## Thermal enhancement of Fowler–Nordheim current: limits and scaling

### Model and dimensionless groups

A metal emits electrons into an insulator whose field has magnitude $F$. Energies are measured from the metal's Fermi level, $q>0$ is the elementary charge, $\phi$ the barrier height and $m_{ox}$ the tunnelling mass; $\phi$ and $m_{ox}$ do not depend on temperature. The film is thick enough that the barrier ends inside it at every energy that contributes appreciably; return current from the anode is left out. The transmission is the WKB form $D=e^{-G}$.

Transverse wave vector $k_\parallel$ is conserved. An electron of total energy $E$ therefore tunnels with normal energy $w=E-\hbar^2k_\parallel^2/(2m_{ox})$. Let the metal supply incoming states of both spins at all $E$ and $k_\parallel$ that contribute. With $v_z\,dk_z=dE/\hbar$,

$$J=A\int dE\,f(E)\int_{-\infty}^{E}D(w)\,dw,\qquad A=\frac{q\,m_{ox}}{2\pi^2\hbar^3}.$$

Integrating over $E$ first gives

$$J=A\,kT\int D(w)\ln\!\left(1+e^{-w/kT}\right)dw .$$

For a triangular barrier, with $w<\phi$,

$$G(w)=\frac{2b}{3}\left(1-\frac w\phi\right)^{3/2},\qquad b=c_0\phi,\qquad c_0=\frac{2\sqrt{2m_{ox}\phi}}{\hbar qF}.$$

An image force in an insulator of permittivity $\varepsilon$ adds $-q^2/(16\pi\varepsilon z)$ to the barrier at distance $z$. The ratio $J(T)/J(0)$ then depends on $m_{ox}/\hbar^2$, $qF$, $\phi$, $kT$ and $q^2/\varepsilon$. These five quantities contain two independent dimensions, energy and length, so three groups remain:

$$p=c\,kT,\qquad b=c_0\phi,\qquad y=\frac1\phi\sqrt{\frac{q^3F}{4\pi\varepsilon}},$$

where $c=-G'(0)=c_0\,t(y)$ is the slope of the exponent at the Fermi level. Here $0\le y<1$, and $t(0)=1$.

### Linear exponent: $b\to\infty$ at fixed $p<1$

Put $G(w)\approx G(0)-cw$ and $u=w/kT$. Integration by parts gives, for $0<p<1$,

$$\int_{-\infty}^{\infty}e^{pu}\ln(1+e^{-u})\,du=\frac1p\int_{-\infty}^{\infty}\frac{e^{pu}}{1+e^{u}}\,du=\frac{\pi}{p\sin\pi p}.$$

Multiplying by $A(kT)^2e^{-G(0)}$ and dividing by the limit $J(0)=Ae^{-G(0)}/c^2$ yields

$$\boxed{\frac{J(T)}{J(0)}=\frac{\pi p}{\sin\pi p}},\qquad p=\frac{2\sqrt{2m_{ox}\phi}\;t(y)}{\hbar qF}\,kT .$$

**Small $p$.** The expansion is

$$\frac{J(T)}{J(0)}=1+\frac{(\pi p)^2}{6}+\frac{7(\pi p)^4}{360}+\dots$$

For $t=1$ the leading excess is $4\pi^2m_{ox}\phi(kT)^2/(3\hbar^2q^2F^2)$. It grows as $T^2$, $\phi$ and $m_{ox}$, and falls as $F^{-2}$. The quartic term reaches one tenth of the quadratic one at $\pi p=\sqrt{6/7}$.

**Small $y$.** Differentiating the WKB integral with respect to energy gives

$$t(y)=\sqrt{\frac{1+s}{2}}\;\mathsf E\!\left(\frac{2s}{1+s}\right),\qquad s=\sqrt{1-y^2},$$

where $\mathsf E(m)$ is the complete elliptic integral of the second kind with parameter $m$. Near $m=1$, $\mathsf E\approx1+\frac{1-m}{2}\left[\ln\frac{4}{\sqrt{1-m}}-\frac12\right]$. Since $1-m\approx y^2/4$ and the square root is about $1-y^2/8$,

$$t\approx1+\frac{y^2}{8}\left(\ln\frac8y-\frac32\right).$$

At the other end, $y\to1$, the barrier top falls to the Fermi level and $t\to\pi/(2\sqrt2)$. The image force multiplies the quadratic thermal excess by $t^2$.

### Finite $b$: curvature and the edge at $p=1$

From here to the end of the next section the barrier is triangular, so $t=1$. The next term of the exponent is $+cw^2/(4\phi)$. To first order in $1/b$ it brings down a factor $w^2$, which two derivatives with respect to $c$ generate. With $M(p)=\pi/(p\sin\pi p)$ and $a=\pi p$,

$$K(p)=\frac{p^2M''}{M}=2+2a\cot a+a^2\,\frac{1+\cos^2a}{\sin^2a}.$$

Since $K(0)=6$, the zero-temperature current acquires the factor $1-3/(2b)$, and

$$\frac{J(T)}{J(0)}\approx\frac{\pi p}{\sin\pi p}\left[1+\frac{6-K(p)}{4b}\right].$$

For small $p$, $K\approx6-\pi^2p^2$: curvature multiplies the quadratic excess by $1+3/(2b)$. Near $p=1$, $K\approx2/(1-p)^2$, and the correction tends to $-1/[2b(1-p)^2]$. The linear exponent therefore requires

$$1-p\gg(2b)^{-1/2},$$

which is stricter than convergence of its integral, $p<1$.

At $p=1$ the factors $e^{cw}$ and $e^{-w/kT}$ cancel for $w\gg kT$. The Gaussian $e^{-cw^2/(4\phi)}$ remains, and the divergence is replaced by

$$\frac{J(T)}{J(0)}\to\sqrt{\pi b}\qquad(p=1,\ b\to\infty).$$

### Large $p$: hotter metal or weaker field

For $p>1$ the integrand $e^{-G(w)-w/kT}$ has its maximum where $-G'(w)=1/kT$, at

$$w^*=\phi\left(1-\frac1{p^2}\right).$$

The second derivative of $G$ there is $cp/(2\phi)$. Gaussian integration gives

$$\frac{J(T)}{J(0)}\approx\sqrt{4\pi bp}\;\exp\!\left[\frac{b(p-1)^2(2p+1)}{3p^3}\right].$$

The maximum must lie several widths $\sqrt{2\phi/(cp)}$ above the Fermi level, which near $p=1$ means $p-1\gg(2b)^{-1/2}$. It must also lie several widths below the barrier top. The distance to the top, $\phi/p^2$, equals one width at $p^3=b/2$, or

$$qF=\frac{4\sqrt{m_{ox}}\,(kT)^{3/2}}{\hbar},$$

a crossover field independent of $\phi$.

For $b^{1/3}\ll p\ll b$, set $D=1$ above the top. Those electrons carry $A(kT)^2e^{-\phi/kT}$. Just below the top, at depth $x=\phi-w$, the exponent is $G=\frac{2b}{3}(x/\phi)^{3/2}$; integrating $e^{-G}$ over $x$ gives the leading correction:

$$J\approx A(kT)^2e^{-\phi/kT}\left[1+\left(\tfrac32\right)^{2/3}\Gamma\!\left(\tfrac53\right)\frac{b^{1/3}}{p}\right].$$

At fixed temperature the correction scales as $F^{2/3}$.

### Al/SiO₂ at 8 MV/cm

The barrier is modelled by vacuum-level alignment without an interface dipole. The compiled Al(100) work function is 4.31 eV (Tran 2019), and the oxide's electron affinity is assumed to be 1.0 eV, so $\phi=$ 3.31 eV. Also assumed are $m_{ox}=$ 0.4 $m_e$ and a relative permittivity of 2.1 for the image force. The numbers below belong to this model.

They give $y=$ 0.224, $t=$ 1.013, $c=$ 14.9 eV⁻¹ and $b=$ 48.8. At the Fermi level the barrier, image force included, ends at $z=\phi\,(1+\sqrt{1-y^2})/(2qF)=$ 4.09 nm, and the thickness premise requires a thicker film than this.

| $T$ (K) | $p$ | $1+(\pi p)^2/6$ | $\pi p/\sin\pi p$ |
|---:|---:|---:|---:|
| 77 | 0.0991 | 1.016 | 1.016 |
| 200 | 0.257 | 1.109 | 1.118 |
| 300 | 0.386 | 1.245 | 1.295 |
| 400 | 0.515 | 1.436 | 1.619 |

The quartic term reaches one tenth of the quadratic one at 229 K, inside the temperature range considered.

Curvature can be checked at 400 K with $t=1$. Numerical integration of the full triangular exponent up to the barrier top gives $J(T)/J(0)=$ 1.608, against 1.596 from the linear exponent. The edge $1-p=(2b)^{-1/2}$ lies at 708 K, above the range considered.

The linear-exponent curve rises away from the full triangular integration as the temperature approaches the marked edge $1-p=(2b)^{-1/2}$, while the quadratic expansion falls below both. The curves show $J(T)/J(0)$ on a logarithmic scale against temperature, with $t=1$ and with $F=$ 8 MV/cm, $\phi=$ 3.31 eV and $m_{ox}=$ 0.4 $m_e$ held fixed.

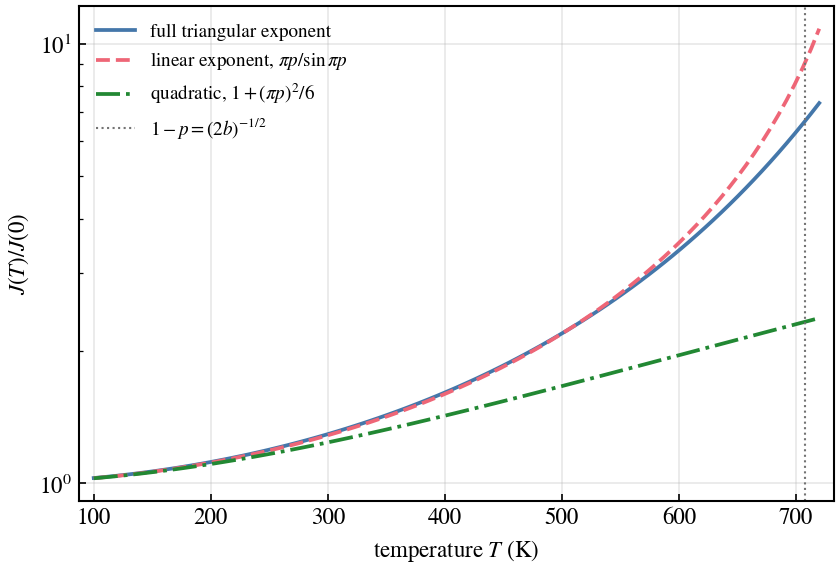

The field crossovers at 300 K, again with $t=1$, are:

- $p=1$ at 3.05 MV/cm, separating emission near the Fermi level from emission around $w^*$;
- $p^3=b/2$ at 0.381 MV/cm, where the maximum comes within one width of the barrier top.

The field of 8 MV/cm lies above both. At 400 K, with $t=1$, the boxed law is within 1% of the full triangular integration.